# Central composition gradient from two co-evaporation sources

## Setting and conventions

- A copper source and a nickel source lie in one horizontal plane, with their centres a distance $s$ apart. The substrate is parallel to that plane, at height $h$ above it.
- Here $s$ = 100 mm and $h$ = 400 mm. The source rates are set so that the copper atomic fraction at the midpoint is 0.4.
- The $x$ axis runs in the substrate plane, parallel to the line from copper to nickel. The $y$ axis lies in the same plane, perpendicular to $x$. The origin is the substrate point above the midpoint between the sources.
- $c(x,y)$ is the atomic fraction of copper in the deposit, and $c_0=c(0,0)$.

Premises:

1. Each source is a point emitter with a cosine law: the atoms emitted per unit time and solid angle are proportional to $\cos\theta$, with $\theta$ measured from the vertical.
2. Atoms fly in straight lines, without collisions.
3. Each element has a condensation coefficient that is the same at every substrate point. Condensed atoms stay where they land.

**Flux law.** Let $A_i$ be the emission rate of source $i$, in atoms per unit time into the upper half-space, times its condensation coefficient. The cosine law normalised over the half-space is $A_i\cos\theta/\pi$ per solid angle. A substrate element at distance $r_i$ is also tilted by $\theta$ against the beam, which brings a factor $\cos\theta/r_i^2$. With $\cos\theta=h/r_i$,

$$J_i=\frac{A_i\cos^2\theta}{\pi r_i^2}=\frac{A_i h^2}{\pi r_i^4}.$$

Integrated over the infinite substrate plane this returns $A_i$, which confirms the prefactor.

**From fluxes to composition.** By premise 3,

$$c=\frac{J_{\rm Cu}}{J_{\rm Cu}+J_{\rm Ni}}=\frac{1}{1+e^{-L}},\qquad L=\ln\frac{J_{\rm Cu}}{J_{\rm Ni}}.$$

Differentiation gives

$$\frac{\partial c}{\partial x}=c(1-c)\,\frac{\partial L}{\partial x}.$$

The task is to find $\partial L/\partial x$ at the origin.

## Wrong attempt

**This section is wrong. It contains one faulty line, and its result must not be used.**

Put the sources at

$$x_{\rm Cu}=-s,\qquad x_{\rm Ni}=+s .$$

Along $y=0$ the squared distances are then

$$r_{\rm Cu}^2=h^2+(x+s)^2,\qquad r_{\rm Ni}^2=h^2+(x-s)^2 .$$

Since $J_i\propto r_i^{-4}$,

$$L=\ln\frac{A_{\rm Cu}}{A_{\rm Ni}}-2\ln\left[h^2+(x+s)^2\right]+2\ln\left[h^2+(x-s)^2\right].$$

Differentiate:

$$\frac{\partial L}{\partial x}=-\frac{4(x+s)}{h^2+(x+s)^2}+\frac{4(x-s)}{h^2+(x-s)^2}.$$

At $x=0$ both terms equal $-4s/(h^2+s^2)$, so

$$\left|\frac{\partial c}{\partial x}\right|_{\rm wrong}=\frac{8\,c_0(1-c_0)\,s}{h^2+s^2}.$$

In the setting this gives 1.13 at.% per cm. **Wrong answer.**

## The symptom

Several quick checks pass in spite of the error:

- The dimension is that of an inverse length.
- The gradient vanishes for $s=0$.
- Copper decreases towards the nickel side.
- The midpoint composition is $A_{\rm Cu}/(A_{\rm Cu}+A_{\rm Ni})$, because the two distances are equal there. Any symmetric placement of the sources gives this value.

A bound that contains the separation itself exposes the error. Let $u_i=x-x_i$ be the horizontal displacement from source $i$ along $y=0$, and define

$$g(u)=\frac{4u}{h^2+u^2}.$$

From $\ln J_i=\text{const}-2\ln(h^2+u_i^2)$ follows

$$\frac{\partial L}{\partial x}=g(u_{\rm Ni})-g(u_{\rm Cu}).$$

The two arguments differ by $u_{\rm Cu}-u_{\rm Ni}=x_{\rm Ni}-x_{\rm Cu}=s$, wherever the origin is put. The slope of $g$ is

$$g'(u)=\frac{4(h^2-u^2)}{(h^2+u^2)^2}.$$

Because $|h^2-u^2|\le h^2+u^2$,

$$|g'(u)|\le\frac{4}{h^2+u^2}\le\frac{4}{h^2}.$$

Over an interval of length $s$, $g$ can therefore change by at most $4s/h^2$. Hence, at every point of the line $y=0$,

$$\left|\frac{\partial c}{\partial x}\right|\le\frac{4\,c(1-c)\,s}{h^2}.$$

At the midpoint of the setting the bound is 0.600 at.% per cm. The attempt's value lies above it, so the attempt contradicts its own premises.

The ratio of the wrong result to the bound is $2h^2/(h^2+s^2)$. It exceeds 1 whenever $s<h$, so the bound detects this slip for every such geometry.

## The faulty line

The fault is the first line of the attempt:

$$x_{\rm Cu}=-s,\quad x_{\rm Ni}=+s\qquad\text{(wrong)}.$$

These positions are $2s$ apart, whereas the stated separation is $s$. Each source is offset from the midpoint by half the separation:

$$x_{\rm Cu}=-\frac{s}{2},\qquad x_{\rm Ni}=+\frac{s}{2}.$$

The later steps of the attempt follow correctly from its first line. Its result is therefore the right answer to another problem, with sources $2s$ apart.

## Mended derivation

**Distances.** For a general substrate point,

$$r_{\rm Cu}^2=h^2+\left(x+\frac{s}{2}\right)^2+y^2,\qquad r_{\rm Ni}^2=h^2+\left(x-\frac{s}{2}\right)^2+y^2 .$$

**Direction of the gradient.** On the line $x=0$ the two distances are equal for every $y$. The composition is constant along that line, so $\partial c/\partial y=0$ at the origin. The magnitude of the full in-plane gradient there is $|\partial c/\partial x|$.

**Log ratio on $y=0$.**

$$L=\ln\frac{A_{\rm Cu}}{A_{\rm Ni}}-2\ln\left[h^2+\left(x+\frac{s}{2}\right)^2\right]+2\ln\left[h^2+\left(x-\frac{s}{2}\right)^2\right].$$

**Derivative.**

$$\frac{\partial L}{\partial x}=-\frac{4(x+s/2)}{h^2+(x+s/2)^2}+\frac{4(x-s/2)}{h^2+(x-s/2)^2}.$$

**At the midpoint.** Each term equals $-2s/(h^2+s^2/4)$. The copper flux falls and the nickel flux rises at the same relative rate, and the two contributions add:

$$\left.\frac{\partial L}{\partial x}\right|_0=-\frac{4s}{h^2+s^2/4}.$$

**Result.**

$$\boxed{\left|\frac{\partial c}{\partial x}\right|_0=\frac{4\,c_0(1-c_0)\,s}{h^2+s^2/4}}$$

Exchanging the roles of copper and nickel replaces $c_0$ by $1-c_0$ and leaves the magnitude unchanged. The formula therefore holds with $c_0$ as the fraction of either component.

In the setting the gradient is 0.591 at.% per cm. It respects the bound, as it must for any $s>0$, since $h^2+s^2/4>h^2$.

## Size of the error

The ratio of the wrong to the right gradient does not contain the composition:

$$\frac{|\partial c/\partial x|_{\rm wrong}}{|\partial c/\partial x|_0}=\frac{2(h^2+s^2/4)}{h^2+s^2}.$$

The relative error is

$$\frac{2h^2-s^2}{2(h^2+s^2)}.$$

- In the setting the ratio is 1.91, so the slip overstates the gradient by 91.2 %.
- For $s/h\to0$ the ratio tends to 2.
- At $s=\sqrt2\,h$ the error vanishes. Agreement at that one geometry would not justify the wrong formula.

**Comparison with the full profile.** Eliminating the source rates through $A_{\rm Ni}/A_{\rm Cu}=(1-c_0)/c_0$ gives, on $y=0$,

$$c(x)=\left[1+\frac{1-c_0}{c_0}\left(\frac{h^2+(x+s/2)^2}{h^2+(x-s/2)^2}\right)^2\right]^{-1}.$$

The table sets this profile beside the two straight lines through the midpoint. All compositions are in at.% Cu.

| $x$ (mm) | Full profile | Line with right gradient | Line with wrong gradient |
|---:|---:|---:|---:|
| −50 | 42.94 | 42.95 | 45.65 |
| −25 | 41.48 | 41.48 | 42.82 |
| 0 | 40.00 | 40.00 | 40.00 |
| 25 | 38.54 | 38.52 | 37.18 |
| 50 | 37.13 | 37.05 | 34.35 |

The first and last rows lie directly above the copper and nickel sources. At each tabulated point away from the midpoint, the line with the right gradient is closer to the profile than the line with the wrong one.

## Consequence for a sample strip

Let a strip centred on the midpoint, with its length along $x$, be allowed an end-to-end composition difference $\Delta c$ of 1 at.%. To first order its length is

$$w=\frac{\Delta c}{|\partial c/\partial x|_0}.$$

- Right gradient: $w$ = 16.9 mm. The full profile gives an end-to-end difference of 0.9995 at.% over this length.
- Wrong gradient: $w$ = 8.85 mm. The full profile gives 0.523 at.% over this length, so the slip wastes usable substrate.

## Consequence for the source spacing

Hold $h$ and $c_0$ fixed and vary $s$. Then

$$\frac{d}{ds}\,\frac{s}{h^2+s^2/4}=\frac{h^2-s^2/4}{(h^2+s^2/4)^2}.$$

The central gradient grows with $s$ up to $s=2h$ and falls beyond it. Its largest value is

$$\left|\frac{\partial c}{\partial x}\right|_{0,\max}=\frac{4\,c_0(1-c_0)}{h}.$$

The wrong formula reaches the same largest value, but at $s=h$. This again shows the doubled separation: a spacing $s$ in the wrong formula acts as $2s$ in the right one.

Both curves rise to the same height, but the wrong one peaks at half the spacing of the right one, and beyond their crossing at $s=\sqrt2\,h$ it understates the gradient. They show the magnitude of the central gradient from the two formulas against $s$, with $h$ = 400 mm and $c_0$ = 0.4 held fixed.

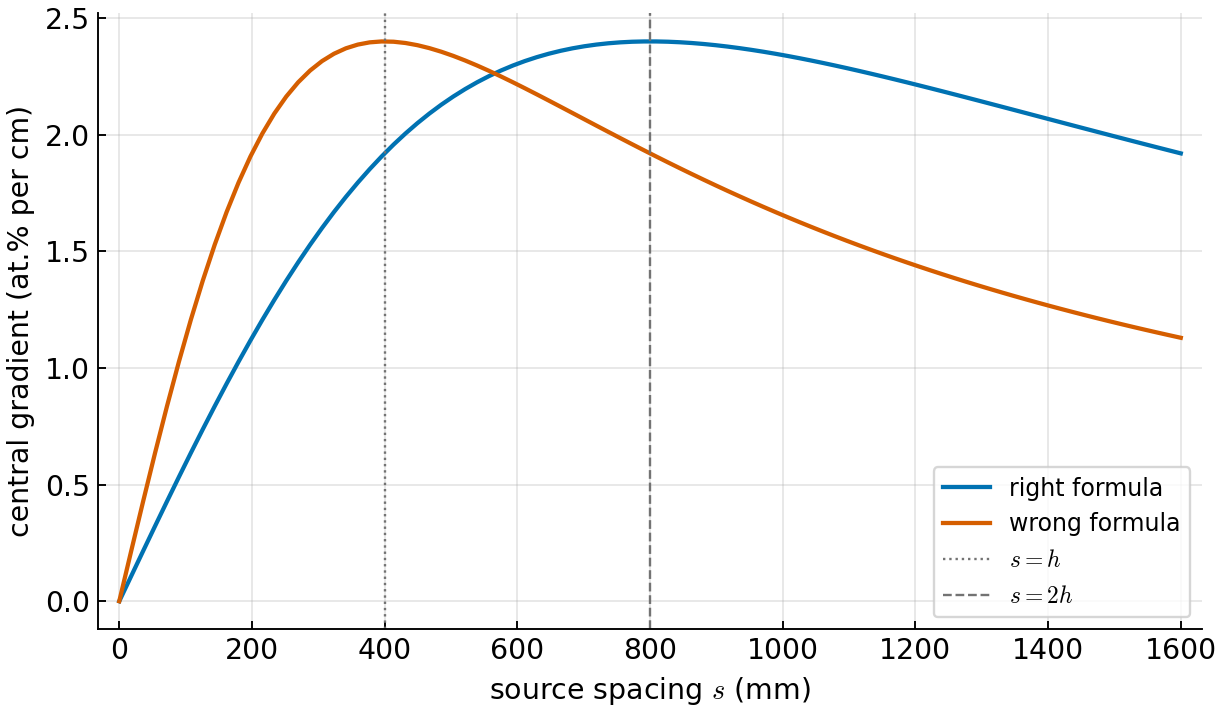

For the given height the steepest central gradient requires a spacing of 800 mm. The slip would put it at 400 mm.